Office hours: the average sign of electrons in a periodic cube

LECTURER: Here is the problem. A model doped semiconductor has one isotropic conduction band with an assumed effective mass m = 0.3 mₑ, where mₑ is the free-electron mass. Its electrons do not interact, there is no magnetic field, and both spin states share one chemical potential μ. The density is ρ = 3 × 10¹⁸ cm⁻³. The simulation cell is a cube of side L with periodic boundaries, and it holds N̄ = 14 electrons on average, so L³ = N̄/ρ. The temperature is set by Θ = k_B T/E_F = 1, where E_F is the Fermi energy of the infinite unpolarised gas at density ρ. Energies are measured from the band minimum.

A grand-canonical path-integral simulation samples positions, particle numbers and permutations with bosonic weights, and it records the permutation sign s = ±1. Find:

(a) the temperature and μ;
(b) the average sign S;
(c) the mean particle number that the sampling visits;
(d) the number of independent samples that brings the standard error of S down to 10 % of S.

STUDENT: At Θ = 1 the ideal μ is close to zero. I would set μ = 0 and go straight to (b).

LECTURER: Then (b) has no answer. Let us derive the formula, and you will see where it breaks. Write β = 1/(k_B T). For N particles of one spin species, the fermionic partition function is

Z_F(N) = (1/N!) Σ_P sgn(P) ∫ dR ⟨R| exp(−βH) |PR⟩.

Drop sgn(P) and you have Z_B(N), the bosonic one. For free particles each matrix element is a product of one-particle kernels, and each kernel is a sum of Gaussians over periodic images. So every bosonic weight is positive and can serve as a probability.

STUDENT: Electrons have two spin states. Does the reference consist of bosons with spin one half?

LECTURER: It consists of two distinguishable species of spinless bosons. The Hamiltonian conserves each spin, so permutations act within a species. The partition functions of the two species multiply, and so do their average signs. For one species, summing over N gives

S_σ = Σ_N exp(βμN) Z_F(N) / Σ_N exp(βμN) Z_B(N) = Ξ_F/Ξ_B.

With Ω = −k_B T ln Ξ this reads S_σ = exp(−β(Ω_F − Ω_B)), both taken at the same μ. For our unpolarised cell, S = S_σ².

STUDENT: I learned the sign at fixed N, as S_N = Z_F(N)/Z_B(N). Which definition is right?

LECTURER: Both, and they are linked. Let P_B(N) = exp(βμN) Z_B(N)/Ξ_B be the probability that the bosonic sampling has N particles of this species. Multiply by S_N and sum:

S_σ = Σ_N P_B(N) S_N.

The grand-canonical sign is the fixed-number sign averaged over the bosonic number distribution.

STUDENT: Show me that on something I can check by hand.

LECTURER: Take a single level of energy e and set y = exp(−β(e − μ)), with y < 1. Bosons occupy it N times with probability P_B(N) = (1 − y) yᴺ. Two fermions of one species do not fit, so S_0 = S_1 = 1 and S_N = 0 from N = 2 on. The average is (1 − y)(1 + y) = 1 − y².

Now take all levels k, with y_k = exp(−β(e_k − μ)). A fermionic level has occupations 0 and 1 and contributes 1 + y_k to Ξ_F. A bosonic level contributes the geometric series 1 + y_k + y_k² + … = 1/(1 − y_k). The ratio is

S_σ = Π_k (1 − y_k²) = Π_k [1 − exp(−2β(e_k − μ))].

The series converges if y_k < 1 for every k, that is, if μ lies below the lowest level e_0.

STUDENT: And in the cube e_0 = 0, from the state with k = 0. So at μ = 0 the bosonic sum diverges.

LECTURER: It diverges at μ = e_0 and above. As μ approaches e_0 from below, the factor of the lowest level goes to zero and takes S with it. So we need the actual value of μ, including its sign.

STUDENT: Fine, part (a). The Fermi wave number is k_F = (3π²ρ)^(1/3) = 0.446 nm⁻¹. Then E_F = ħ²k_F²/(2m) = 25.3 meV, and T = Θ E_F/k_B = 293 K.

LECTURER: Good. The side is L = (N̄/ρ)^(1/3) = 16.7 nm. Periodicity allows k = 2πn/L with n a triple of integers, so e_n = ε₁|n|² with

ε₁ = ħ²(2π/L)²/(2m) = 18.0 meV.

Divide by k_B T = 25.3 meV to get the dimensionless spacing b = βε₁ = 0.7101.

STUDENT: The effective mass was assumed. Does the sign inherit that assumption?

LECTURER: Insert k_B T = Θħ²k_F²/(2m) into b. The mass cancels, and since k_F L = (3π²N̄)^(1/3), the density cancels too:

b = 4π² / [Θ (3π²N̄)^(2/3)].

The assumed mass fixes the temperature in kelvin and the energies in meV. For this ideal gas, S follows from Θ and N̄.

To find μ, we require the mean electron number to be N̄:

N̄ = 2 Σ_n 1/[exp(b|n|² − βμ) + 1].

The factor 2 counts spins. The right side rises with μ, so there is one root. I group the triples n into shells of equal |n|² and sum through |n|² = 20. The result is βμ = −0.0222, or μ = −0.562 meV.

STUDENT: That is a tiny fraction of k_B T. If I round it to zero, the mean electron number becomes 14.2 instead of 14. The fermions barely notice.

LECTURER: The fermions have a finite Ξ_F at μ = 0. The average sign also contains Ξ_B, and that is the part that diverges. Here is part (b), shell by shell, for one spin species. The last column is the product of the factors 1 − y_k² over the shell.

|n|² | states | β(e − μ) | factor
0 | 1 | 0.0222 | 0.0435
1 | 6 | 0.732 | 0.207
2 | 12 | 1.44 | 0.502
3 | 8 | 2.15 | 0.897
4 | 6 | 2.86 | 0.981
5 to 20 | the rest | | 0.977

The product is S_σ = 0.00387. With both spins, S = S_σ² = 1.50 × 10⁻⁵.

STUDENT: I don't trust a hand-counted list of shells.

LECTURER: Then sum it without shells. Use ln(1 − y²) = −Σ_j y^(2j)/j with j = 1, 2, 3, …, and keep the k = 0 factor apart. The lattice sum then splits into a cube of one-dimensional sums:

ln S_σ = ln(1 − exp(2βμ)) − Σ_j [exp(2jβμ)/j] [ϑ(2jb)³ − 1],

where ϑ(u) = Σ_n exp(−un²) runs over all integers n. This gives S_σ = 0.00387, in agreement with the table.

STUDENT: All right. But look at the first row. One level does more damage than all the others together.

LECTURER: Yes: its factor is 0.0435, while all the other levels together give 0.0890. Near the threshold you can read off the law. For small β|μ| we have 1 − exp(2βμ) ≈ 2β|μ|, so at fixed cell and temperature

S → 4(βμ)² C², with C = Π_(k≠0) [1 − exp(−2βe_k)], as μ → 0 from below.

The square comes from the two spins. If you halve |μ| from our value, S falls by a factor of 4.41. The leading law accounts for a factor of 4, and the remaining factors and higher orders supply the difference.

Close to the threshold the full sign runs along the straight line of the leading law, and farther below it the sign rises above that line. Plotted is S for both spins against β|μ| for μ < 0, with the side L = 16.7 nm and the temperature T = 293 K held fixed. The vertical mark is our value, β|μ| = 0.0222, where the two curves are still close together.

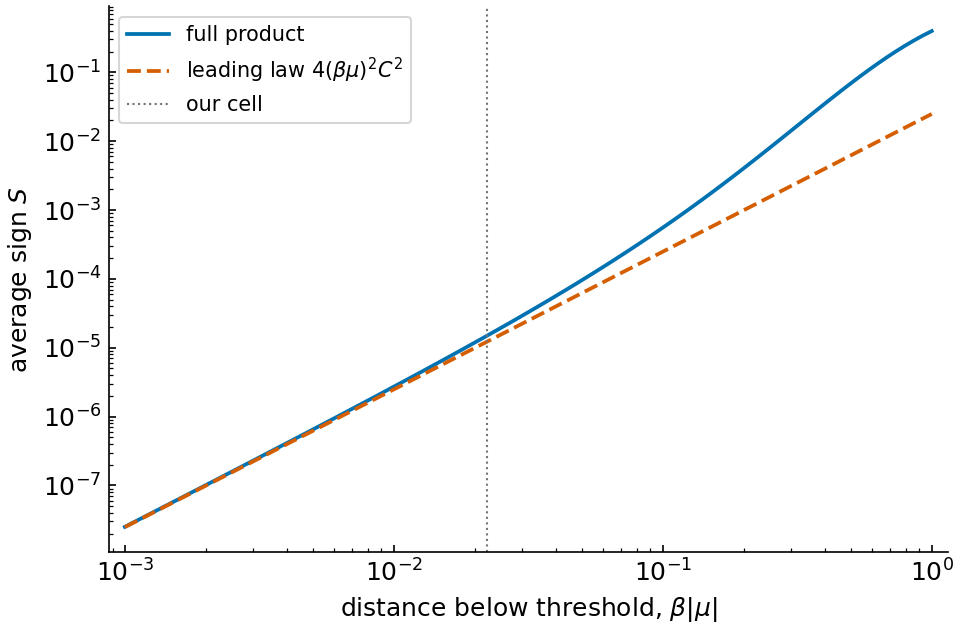

STUDENT: Part (c) looks trivial. We tuned μ to get 14 electrons, so the simulation contains 14 particles on average.

LECTURER: We tuned the fermionic average. The sampling uses bosonic weights at the same μ, so it visits

⟨N⟩_B = 2 Σ_n 1/[exp(b|n|² − βμ) − 1] = 113 particles.

Of these, 88.9 sit in the two k = 0 states, one for each spin.

STUDENT: Then the simulation has the wrong density!

LECTURER: The sign repairs it. From the definitions, P_B(N) S_N = exp(βμN) Z_F(N)/Ξ_B. Divide by S_σ = Ξ_F/Ξ_B and you get

P_B(N) S_N / S_σ = exp(βμN) Z_F(N)/Ξ_F = P_F(N),

the fermionic number distribution. So the sign-weighted mean ⟨Ns⟩/⟨s⟩, summed over both spins, is N̄ = 14. The unweighted mean is 113.

STUDENT: Is that mismatch connected with the small sign, or is it a separate nuisance?

LECTURER: It is the slope of ln S. For either kind of particle, ∂ ln Ξ/∂(βμ) at fixed β and volume is the mean particle number. Subtract the two:

∂ ln S/∂(βμ) = ⟨N⟩_F − ⟨N⟩_B = −98.6.

It is negative here, so raising μ lowers the sign, and the excess of bosons is the rate at which ln S falls with βμ.

STUDENT: Part (d), then. Each sample gives s = ±1, so s² = 1 and the variance of s is 1 − S². With M independent samples the standard error is √[(1 − S²)/M].

LECTURER: Set that equal to εS, with ε = 10 %, and solve for M:

M = (1 − S²)/(ε²S²) = 4.44 × 10¹¹ independent samples.

STUDENT: Could I escape by moving μ down, away from the threshold?

LECTURER: The sign rises, but you then describe a different state. At βμ = −1, with the same cell and temperature, S is 0.397 and the mean electron number is 6.10. In this ensemble μ sets both the fermion number and the distance to the bosonic divergence.

STUDENT: So let me collect the answers.

(a) T = 293 K and μ = −0.562 meV.
(b) S = 1.50 × 10⁻⁵.
(c) The sampling visits 113 particles on average, and the sign-weighted mean is 14.
(d) M = 4.44 × 10¹¹ independent samples.

And μ = 0 is no harmless rounding, because it removes the reference distribution from which S is defined.